# Interlacing of variational roots, from the min–max principle to a hindered rotor

**Premises and notation.** I take a vibrational Hamiltonian $H$ that is self-adjoint and bounded below and has a complete orthonormal set of eigenfunctions $\psi_1,\psi_2,\dots$ Its eigenvalues $\varepsilon_1\le\varepsilon_2\le\dots$, repeated according to multiplicity, I call *levels*.

The basis functions $f_1,f_2,\dots$ are linearly independent and lie in the domain of $H$. The first $N$ of them span the space $\mathcal S_N$. The bases are *nested*: on going from $N$ to $N+1$ I add one function and change neither the earlier functions nor $H$. The matrices $\mathbf H$ and $\mathbf S$ have as elements the integrals $\langle f_i|H|f_j\rangle$ and $\langle f_i|f_j\rangle$. For a nonzero function $u$ the Rayleigh quotient is

$$\rho[u]=\frac{\langle u|H|u\rangle}{\langle u|u\rangle}.$$

## Problem 1. The roots in one basis

*Find the stationary values of $\rho$ on $\mathcal S_N$, and express $\rho[u]$ through them for any $u$ in that space.*

**Solution.** With $u=\sum_i c_if_i$ the quotient is $\mathbf c^\dagger\mathbf H\mathbf c/\mathbf c^\dagger\mathbf S\mathbf c$. Its derivative with respect to $\mathbf c^\dagger$ is $(\mathbf H\mathbf c-\rho\,\mathbf S\mathbf c)/\mathbf c^\dagger\mathbf S\mathbf c$, so the stationary points obey

$$\mathbf H\mathbf c=E\,\mathbf S\mathbf c. \tag{1}$$

Linear independence makes $\mathbf S$ positive definite. Equation (1) is therefore the eigenvalue problem of the Hermitian matrix $\mathbf S^{-1/2}\mathbf H\mathbf S^{-1/2}$ for the vector $\mathbf S^{1/2}\mathbf c$. It has $N$ real eigenvalues $E_1^{(N)}\le\dots\le E_N^{(N)}$, which I call *roots*. Orthonormal eigenvectors of that matrix give the Ritz functions $u_1,\dots,u_N$, with

$$\langle u_j|u_k\rangle=\delta_{jk},\qquad \langle u_j|H|u_k\rangle=E_k^{(N)}\delta_{jk}.$$

For $u=\sum_j a_ju_j$ I then get

$$\rho[u]=\frac{\sum_j|a_j|^2E_j^{(N)}}{\sum_j|a_j|^2}.$$

This is a mean of the roots with non-negative weights, and it lies between the smallest and the largest root that take part. Hence

$$\rho[u]\le E_k^{(N)}\quad\text{for }u\in\operatorname{span}(u_1,\dots,u_k), \tag{2}$$

$$\rho[u]\ge E_k^{(N)}\quad\text{for }u\in\mathcal S_N,\ u\perp u_1,\dots,u_{k-1}. \tag{3}$$

An expansion in the $\psi_j$ gives the same two statements for the levels: $\rho\le\varepsilon_k$ on the span of $\psi_1,\dots,\psi_k$, and $\rho\ge\varepsilon_k$ for any function in the domain of $H$ that is orthogonal to $\psi_1,\dots,\psi_{k-1}$.

## Problem 2. The $k$-th root without the lower Ritz functions

*Show that*

$$E_k^{(N)}=\min_{\substack{W\subset\mathcal S_N\\ \dim W=k}}\ \max_{u\in W,\ u\ne0}\rho[u]. \tag{4}$$

**Solution.** I need one fact of linear algebra, which I call the counting argument: $k-1$ homogeneous linear conditions on a space of dimension $k$ have a nonzero solution.

Let $W$ be any $k$-dimensional subspace of $\mathcal S_N$. Orthogonality to $u_1,\dots,u_{k-1}$ is a set of $k-1$ such conditions, so $W$ contains a nonzero function to which (3) applies. The maximum of $\rho$ on $W$ is thus at least $E_k^{(N)}$.

For the particular choice $W=\operatorname{span}(u_1,\dots,u_k)$, inequality (2) shows that the maximum is at most $E_k^{(N)}$, and $u_k$ attains this value. That proves (4). The right side of (4) refers to the space and not to the functions chosen to span it, so orthogonalising or recombining the basis leaves the roots unchanged.

## Problem 3. Adding one function

*Prove that for $k=1,\dots,N$*

$$E_k^{(N+1)}\le E_k^{(N)}\le E_{k+1}^{(N+1)}. \tag{5}$$

**Solution.** Nesting means $\mathcal S_N\subset\mathcal S_{N+1}$. Every subspace $W$ that competes in (4) for the smaller basis competes for the larger one too. A minimum over a larger family cannot be higher, which gives the left inequality.

For the right inequality I take the span of the lowest $k+1$ Ritz functions of the *larger* basis and impose $k$ conditions on it. One is that the coefficient of $f_{N+1}$ vanish. The other $k-1$ are orthogonality to the lowest $k-1$ Ritz functions of the *smaller* basis. By the counting argument a nonzero $u$ satisfies them all.

The first condition puts $u$ in $\mathcal S_N$, and the others make (3) applicable there. Inequality (2) applies to the same $u$ in the larger basis. Together they read

$$E_k^{(N)}\le\rho[u]\le E_{k+1}^{(N+1)}.$$

So each old root lies between two consecutive new ones. Read with $k-1$ in place of $k$, the right inequality also limits how far a root can drop in one step: for $k\ge2$, the new $k$-th root cannot fall below the old $(k-1)$-th.

## Problem 4. Upper bounds, symmetry by symmetry

*Show that the $k$-th root bounds the $k$-th level of the same symmetry from above. Decide whether orthogonality to an approximate ground state would suffice for a bound on the second level.*

**Solution.** By the counting argument, the span of $u_1,\dots,u_k$ contains a nonzero $u$ orthogonal to $\psi_1,\dots,\psi_{k-1}$. For this function $\varepsilon_k\le\rho[u]$, while (2) gives $\rho[u]\le E_k^{(N)}$. The argument holds for every $N\ge k$, and with (5) I obtain

$$\varepsilon_k\le\dots\le E_k^{(N+1)}\le E_k^{(N)}\le\dots\le E_k^{(k)}. \tag{6}$$

Relations (5) and (6) are the Hylleraas–Undheim–MacDonald theorem. I needed the existence of the lower eigenfunctions, but neither their form nor completeness of the basis. Each sequence of roots with fixed $k$ is non-increasing and bounded below, so it has a limit, and that limit is at least $\varepsilon_k$.

Now let $P$ be the orthogonal projector onto one symmetry species, with $PH=HP$. I call its range a *sector*. The operator $H$ maps functions of the sector into the sector, and its restriction there satisfies all my premises. If the basis functions lie in the sector, every step above can be repeated inside it. The index $k$ then counts roots and levels of that symmetry, however many levels of other symmetries lie below them.

For the last question let $\varepsilon_1<\varepsilon_2$ and take the approximate ground state $u=\cos\theta\,\psi_1+\sin\theta\,\psi_2$ with $0<\theta<\pi/2$. The function $u'=-\sin\theta\,\psi_1+\cos\theta\,\psi_2$ is orthogonal to it, yet

$$\rho[u']=\varepsilon_2-(\varepsilon_2-\varepsilon_1)\sin^2\theta<\varepsilon_2.$$

Orthogonality does not suffice. The pair has $\langle u|H|u'\rangle=(\varepsilon_2-\varepsilon_1)\sin\theta\cos\theta\ne0$, whereas Ritz functions make $H$ diagonal as well.

## Problem 5. The error of the lowest root

*Relate $E_1^{(N)}-\varepsilon_1$ to the error of the wavefunction.*

**Solution.** I write $u$ for the normalised lowest Ritz function and fix its phase so that $\langle\psi_1|u\rangle\ge0$. If $u\ne\psi_1$, I can decompose it as

$$u=\cos\theta\,\psi_1+\sin\theta\,\chi,\qquad 0<\theta\le\pi/2,$$

with $\chi$ normalised and orthogonal to $\psi_1$. The wavefunction error $\eta=u-\psi_1$ has $\|\eta\|^2=2(1-\cos\theta)$, so that $\sin^2\theta=\|\eta\|^2(1-\|\eta\|^2/4)$.

The operator $H-\varepsilon_1$ annihilates $\psi_1$. Because it is self-adjoint, every term of $\langle u|H-\varepsilon_1|u\rangle$ with $\psi_1$ on either side vanishes, including those linear in the error. What remains is

$$E_1^{(N)}-\varepsilon_1=\langle\eta|H-\varepsilon_1|\eta\rangle=\kappa\sin^2\theta,\qquad \kappa=\rho[\chi]-\varepsilon_1. \tag{7}$$

The energy error is a quadratic form in the wavefunction error, and in this sense it is of second order. The coefficient $\kappa$ depends on the shape $\chi$ of the error and can change with $N$. Since $\chi\perp\psi_1$, Problem 1 gives $\kappa\ge\varepsilon_2-\varepsilon_1$. For a non-degenerate lowest level this turns into a bound on the wavefunction:

$$\sin^2\theta\le\frac{E_1^{(N)}-\varepsilon_1}{\varepsilon_2-\varepsilon_1}. \tag{8}$$

For a bounded Hermitian operator $A$ the same decomposition gives

$$\langle u|A|u\rangle-\langle\psi_1|A|\psi_1\rangle=\sin2\theta\,\operatorname{Re}\langle\psi_1|A|\chi\rangle+\sin^2\theta\,\big(\langle\chi|A|\chi\rangle-\langle\psi_1|A|\psi_1\rangle\big).$$

Its expectation value thus has an error of first order in $\theta$ unless $\operatorname{Re}\langle\psi_1|A|\chi\rangle$ vanishes.

## Problem 6. A hindered rotor in the free-rotor basis

*Model the torsion of a molecule $\mathrm{H_3X{-}XH_3}$, such as ethane or the process gas disilane, by two rigid coaxial tops with a threefold cosine barrier. Find the sectors and their matrices.*

**Solution.** I give each top the moment of inertia $I$ about the common axis, and call their angles $\varphi_1$ and $\varphi_2$. The kinetic operator is $-(\hbar^2/2I)(\partial_1^2+\partial_2^2)$. I hold the axis fixed, take zero total angular momentum about it and impose no nuclear-spin restriction. The wavefunction is then a $2\pi$-periodic function of $\varphi=\varphi_1-\varphi_2$, and each second derivative becomes $d^2/d\varphi^2$. The model is

$$H=-B\frac{d^2}{d\varphi^2}+\frac{V_3}{2}(1-\cos3\varphi),\qquad B=\frac{\hbar^2}{I},\quad V_3>0. \tag{9}$$

The potential lies between $0$ and $V_3$, so $H\ge0$. The free rotor has a compact resolvent, and a bounded potential preserves this property. Hence $H$ has a complete set of eigenfunctions with discrete levels, as my premises require.

The free-rotor functions $|m\rangle=e^{im\varphi}/\sqrt{2\pi}$, with integer $m$, are orthonormal. Writing $\cos3\varphi=(e^{3i\varphi}+e^{-3i\varphi})/2$, I find

$$\langle m'|H|m\rangle=\Big(Bm^2+\frac{V_3}{2}\Big)\delta_{m'm}-b\,(\delta_{m',m+3}+\delta_{m',m-3}),\qquad b=\frac{V_3}{4}. \tag{10}$$

The residue of $m$ modulo 3 is conserved. The reflection $\varphi\to-\varphi$ also commutes with $H$. It splits the class $m\equiv0$ into even and odd functions and exchanges the other two classes. This leaves three species.

**Species $\mathrm A_1$.** The basis is $f_1=1/\sqrt{2\pi}$ and $f_{n+1}=\cos(3n\varphi)/\sqrt\pi$ for $n\ge1$. The matrix is tridiagonal, with diagonal elements $d_n=9B(n-1)^2+V_3/2$:

$$\mathbf H=\begin{pmatrix}d_1&-\sqrt2\,b&0&\cdots\\-\sqrt2\,b&d_2&-b&\\0&-b&d_3&\ddots\\ \vdots&&\ddots&\ddots\end{pmatrix}. \tag{11}$$

The factor $\sqrt2$ arises because $|0\rangle$ couples to both halves of $f_2=(|3\rangle+|{-3}\rangle)/\sqrt2$.

**Species $\mathrm A_2$.** The basis is $\sin(3n\varphi)/\sqrt\pi$ for $n\ge1$. The diagonal elements are $9Bn^2+V_3/2$, and all neighbours are coupled by $-b$.

**Species $\mathrm E$.** The functions with $m\equiv1$ form a chain $\dots,-5,-2,1,4,7,\dots$ with couplings $-b$. I add them in order of rising kinetic energy, $m=1,-2,4,-5,\dots$, so each new function joins one end of the retained chain. The class $m\equiv-1$ is the mirror image and has the same levels; I work with $m\equiv1$ as the sector.

## Problem 7. Strict interlacing and convergence

*Show that for this rotor the inequalities (5) are strict and that the roots converge to the levels. Check the first step in $\mathrm A_1$ by hand.*

**Solution.** For a given step $N\to N+1$ I order the functions along the chain, with the new one last. The matrix is tridiagonal, with diagonal elements $h_j$ and nonzero couplings $t_j$ between positions $j$ and $j+1$. Let $D_j(E)$ be the leading $j\times j$ minor of $\mathbf H-E\mathbf 1$, with $D_0=1$. Expansion along the last row gives

$$D_{j+1}=(h_{j+1}-E)\,D_j-t_j^2\,D_{j-1}.$$

The old roots are the zeros of $D_N$ and the new ones those of $D_{N+1}$. If the two had a common zero, the recurrence would force $D_{N-1}$ to vanish there, then $D_{N-2}$, and finally $D_0$, a contradiction. No old root equals a new one, so (5) is strict. By (6), each root then lies strictly above its level.

For convergence let $P_N$ project onto $\mathcal S_N$. The basis is complete in its sector, $P_N$ commutes with the kinetic operator, and the potential is bounded. It follows that $P_N\psi_j\to\psi_j$ and $HP_N\psi_j\to H\psi_j$ in norm. For the functions $P_N\psi_1,\dots,P_N\psi_k$, the overlap matrix therefore tends to the unit matrix and the Hamiltonian matrix to $\operatorname{diag}(\varepsilon_1,\dots,\varepsilon_k)$. For large $N$ they span a space of dimension $k$, on which the maximum of $\rho$ tends to $\varepsilon_k$. By (4) and (6), $E_k^{(N)}$ lies between $\varepsilon_k$ and this maximum, so it converges to $\varepsilon_k$.

In $\mathrm A_1$ the single function $f_1$ gives $E_1^{(1)}=V_3/2$. The leading $2\times2$ block of (11) gives

$$E_{1,2}^{(2)}=\frac{V_3}{2}+\frac{9B}{2}\mp\sqrt{\frac{81B^2}{4}+\frac{V_3^2}{8}}.$$

The square root exceeds $9B/2$, so the two new roots lie on opposite sides of $V_3/2$.

## Problem 8. A lower bound to go with a root

*For $N\ge2$, bound $\varepsilon_k$ from below by an eigenvalue of an $N\times N$ matrix.*

**Solution.** I split a function of the sector as $v+w$, where $v$ lies in $\mathcal S_N$ and has the coefficient vector $\mathbf v$, and $w$ is made of omitted functions. Let $T$ be the least kinetic energy $Bm^2$ among the omitted functions of the sector. The potential is non-negative, so $\langle w|H|w\rangle\ge T\|w\|^2$.

The two parts are coupled through the links that the truncation cuts: one in $\mathrm A_1$ or $\mathrm A_2$, two in $\mathrm E$. For $N\ge2$ each has the value $-b$. A link between the retained coefficient $v_p$ and the omitted coefficient $w_q$ contributes, for any $g>0$,

$$-2b\operatorname{Re}(v_p^*w_q)\ge-\frac{b^2}{g}|v_p|^2-g|w_q|^2,$$

because the left side minus the right side is $|bv_p-gw_q|^2/g$. Let $\boldsymbol\Pi$ be the diagonal matrix with 1 at the retained ends of the cut links and 0 elsewhere. Different cut links lead to different omitted functions, so the sum of all terms obeys

$$\langle v+w|H|v+w\rangle\ge\mathbf v^\dagger\Big(\mathbf H-\frac{b^2}{g}\boldsymbol\Pi\Big)\mathbf v+(T-g)\|w\|^2.$$

I require $T>E_k^{(N)}$ and choose $g=T-E_k^{(N)}$. Then I define

$$L_k^{(N)}=k\text{-th lowest eigenvalue of}\quad\mathbf H-\frac{b^2}{T-E_k^{(N)}}\,\boldsymbol\Pi. \tag{12}$$

The subtracted matrix is positive semidefinite, so (4) gives $L_k^{(N)}\le E_k^{(N)}=T-g$.

By the counting argument, the span of $\psi_1,\dots,\psi_k$ contains a nonzero function whose $\mathbf v$ is orthogonal to the lowest $k-1$ eigenvectors of the matrix in (12). For this function the right side of the inequality above is at least $L_k^{(N)}(\|v\|^2+\|w\|^2)$, and the left side is at most $\varepsilon_k(\|v\|^2+\|w\|^2)$. With (6) I have the enclosure

$$L_k^{(N)}\le\varepsilon_k\le E_k^{(N)}. \tag{13}$$

## Problem 9. The coefficient of the second-order error

*Bound $\kappa$ in (7) from above for the lowest $\mathrm A_1$ root, with $N\ge2$.*

**Solution.** The matrix (11) is real, so I take real coefficients: $x_n$ for $u$, $y_n$ for $\psi_1$, and $\eta_n=x_n-y_n$ for the error. Equation (1) makes $(H-E_1^{(N)})u$ orthogonal to $\mathcal S_N$. What is left comes from the cut link:

$$(H-E_1^{(N)})u=-b\,x_Nf_{N+1}.$$

The scalar product with $\psi_1$ gives

$$(E_1^{(N)}-\varepsilon_1)\cos\theta=b\,x_Ny_{N+1}.$$

Row $N+1$ of the eigenvalue equation for $\psi_1$ reads $by_N=(d_{N+1}-\varepsilon_1)y_{N+1}-by_{N+2}$. I insert $x_N=y_N+\eta_N$ and use $y_n=-\eta_n$ for $n>N$:

$$(E_1^{(N)}-\varepsilon_1)\cos\theta=(d_{N+1}-\varepsilon_1)\,\eta_{N+1}^2-b\,\eta_{N+1}(\eta_N+\eta_{N+2}).$$

Now $\varepsilon_1\ge0$ and $|\eta_{N+1}(\eta_N+\eta_{N+2})|\le\|\eta\|^2$, so the right side is at most $(d_{N+1}+b)\|\eta\|^2$. Here $d_{N+1}+b=9BN^2+3V_3/4$, and $\|\eta\|^2/\sin^2\theta=2/(1+\cos\theta)$. For $\cos\theta>0$ this gives

$$\varepsilon_2-\varepsilon_1\le\kappa\le\kappa_{\max}=\frac{2\,(9BN^2+3V_3/4)}{\cos\theta\,(1+\cos\theta)}. \tag{14}$$

As $\theta\to0$, the factor between the energy error and the squared wavefunction error thus grows no faster than $N^2$.

## Problem 10. Numbers for a first model

*From here on, quote energies divided by $hc$, as wavenumbers. Assume the round model parameters $B$ = 3 cm⁻¹ and $V_3$ = 400 cm⁻¹. Tabulate the lowest $\mathrm A_1$ roots and check (5), (6) and (14).*

**Solution.** The parameters are assumed, so the results belong to the model and not to a real molecule. Diagonalising the leading blocks of (11), I get these roots in cm⁻¹.

| $N$ | $k=1$ | $k=2$ | $k=3$ | $k=4$ |
|---|---|---|---|---|
| 1 | 200.00000 | | | |
| 2 | 71.43575 | 355.56425 | | |
| 3 | 52.38794 | 268.26875 | 414.34331 | |
| 4 | 50.31899 | 239.00729 | 380.63826 | 508.03546 |
| 5 | 50.21516 | 235.29501 | 371.29426 | 473.17813 |
| 6 | 50.21284 | 235.12816 | 370.44449 | 469.13335 |
| 12 | 50.21281 | 235.12518 | 370.42084 | 468.97274 |

Each column falls with $N$, which is the left inequality of (5). For consecutive $N$, each entry is smaller than the entry one row down and one column to the right, which is the right inequality.

By Problem 7 the interlacing (5) is strict for every $V_3>0$, so I follow the step from $N=2$ to $N=3$ by plotting the $\mathrm A_1$ roots against the barrier, at fixed $B$ = 3 cm⁻¹. At low barriers the added function hardly moves the two old roots; at higher barriers it lowers them visibly, but each old root stays between two consecutive new ones. The vertical line at $V_3$ = 400 cm⁻¹ meets the curves at the entries of the second and third rows of the table.

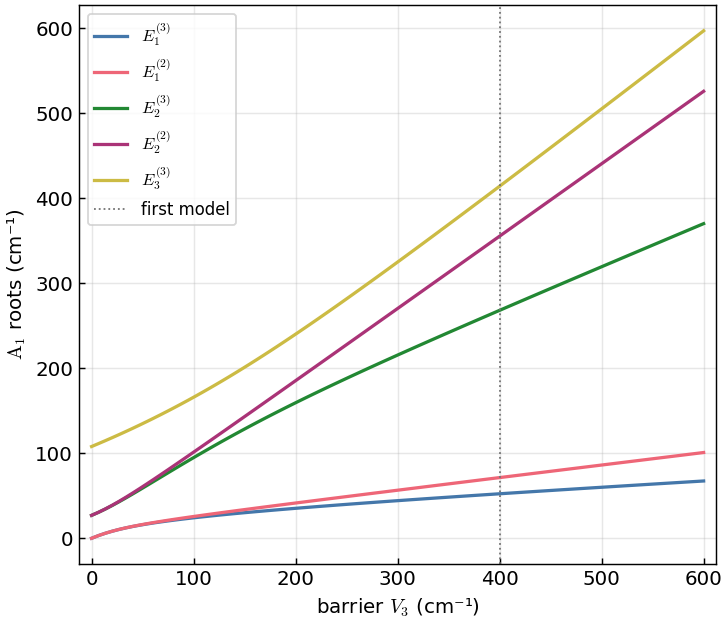

For $N=12$ the first omitted function has $|m|=36$. The four lower bounds (12) differ from the roots of the last row by less than 1 × 10⁻⁸ cm⁻¹. By (13) that row gives the four lowest $\mathrm A_1$ levels to this accuracy, and all the earlier rows lie above it.

To examine the error I use the lowest root and Ritz function for $N=12$ in place of $\varepsilon_1$ and $\psi_1$. The derivations of (7) and (14) hold unchanged with that $12\times12$ matrix as the Hamiltonian, for the $N$ below. I obtain $\cos\theta$ as the scalar product of the two normalised coefficient vectors.

| $N$ | $E_1^{(N)}-\varepsilon_1$ (cm⁻¹) | $\sin^2\theta$ | $\kappa$ (cm⁻¹) | $\kappa_{\max}$ (cm⁻¹) |
|---|---|---|---|---|
| 3 | 2.18 | 0.00746 | 291 | 546 |
| 4 | 0.106 | 2.16 × 10⁻⁴ | 492 | 732 |
| 5 | 0.00235 | 3.07 × 10⁻⁶ | 765 | 975 |
| 6 | 2.61 × 10⁻⁵ | 2.42 × 10⁻⁸ | 1080 | 1270 |

Every $\kappa$ lies between the gap $\varepsilon_2-\varepsilon_1$ = 185 cm⁻¹ and $\kappa_{\max}$, so (8) and (14) are satisfied. From $N=3$ to $N=6$ the energy error falls by a factor of 8.3 × 10⁴ and $\sin^2\theta$ by a factor of 3.1 × 10⁵, while their ratio $\kappa$ rises by a factor of 3.7.

## Problem 11. A second model and the tunnelling splitting

*For a second model assume the round parameters $B$ = 10 cm⁻¹ and $V_3$ = 1000 cm⁻¹. Check the interlacing. Then, for both models, enclose the tunnelling splitting $\Delta=\varepsilon_1(\mathrm E)-\varepsilon_1(\mathrm A_1)$, and decide whether a difference of roots is an upper bound to it.*

**Solution.** The $\mathrm A_1$ roots of the second model, in cm⁻¹, are as follows.

| $N$ | $k=1$ | $k=2$ | $k=3$ | $k=4$ |
|---|---|---|---|---|
| 3 | 147.58020 | 718.77975 | 1083.64005 | |
| 4 | 144.24449 | 668.42283 | 1009.79040 | 1437.54227 |
| 5 | 144.13420 | 664.25721 | 998.96338 | 1359.09933 |
| 12 | 144.13264 | 664.14873 | 998.48876 | 1353.67679 |

The rows for $N=3,4,5$ interlace and lie above the last row. The enclosures (13) for that row are again narrower than 1 × 10⁻⁸ cm⁻¹.

By Problem 4, the lowest root of the $\mathrm E$ sector bounds the lowest $\mathrm E$ level from above, and likewise in $\mathrm A_1$. The difference of roots $\tilde\Delta=E_1(\mathrm E)-E_1(\mathrm A_1)$ equals $\Delta$ plus the error in $\mathrm E$ minus the error in $\mathrm A_1$. Both errors are positive, and (6) does not say which is larger. To bound $\Delta$ I combine opposite ends of the two enclosures (13):

$$\Delta_-=L_1(\mathrm E)-E_1(\mathrm A_1)\ \le\ \Delta\ \le\ E_1(\mathrm E)-L_1(\mathrm A_1)=\Delta_+. \tag{15}$$

I keep all free-rotor functions with $|m|\le M$. The cut-off $M=11$ leaves 4 functions in $\mathrm A_1$ and 8 in $\mathrm E$, and $M=20$ leaves 7 and 14. For both cut-offs, $T=B(M+1)^2$ in $\mathrm A_1$ and $T=B(M+2)^2$ in $\mathrm E$. These values exceed the lowest roots, as (12) requires. The matrices (10) and (11) then give, in cm⁻¹ and rounded to the digits shown:

| Model | $M$ | $\tilde\Delta$ | $\Delta_-$ | $\Delta_+$ |
|---|---|---|---|---|
| first | 11 | −0.0853 | −0.116 | 0.0773 |
| first | 20 | 1.88929 × 10⁻⁴ | 1.88912 × 10⁻⁴ | 1.89114 × 10⁻⁴ |
| second | 11 | −0.0897 | −0.114 | 0.0651 |
| second | 20 | 0.00395497 | 0.00395496 | 0.00395501 |

At $M=20$ the lower bound $\Delta_-$ is positive in both models, which proves that the lowest $\mathrm E$ level lies above the lowest $\mathrm A_1$ level. At $M=11$ the difference of roots is negative in both. Each root is an upper bound within its own sector, and yet the two come in the wrong order. A difference of roots is therefore no upper bound to the splitting, and the enclosure (15) at $M=11$ contains zero and leaves the sign open.

At $M=20$ each enclosure is narrower than one percent of the splitting. The first model has its lowest $\mathrm A_1$ level 50.213 cm⁻¹ above the potential minimum, with $\Delta$ = 1.9 × 10⁻⁴ cm⁻¹. The second model has it at 144.133 cm⁻¹, with $\Delta$ = 0.0040 cm⁻¹.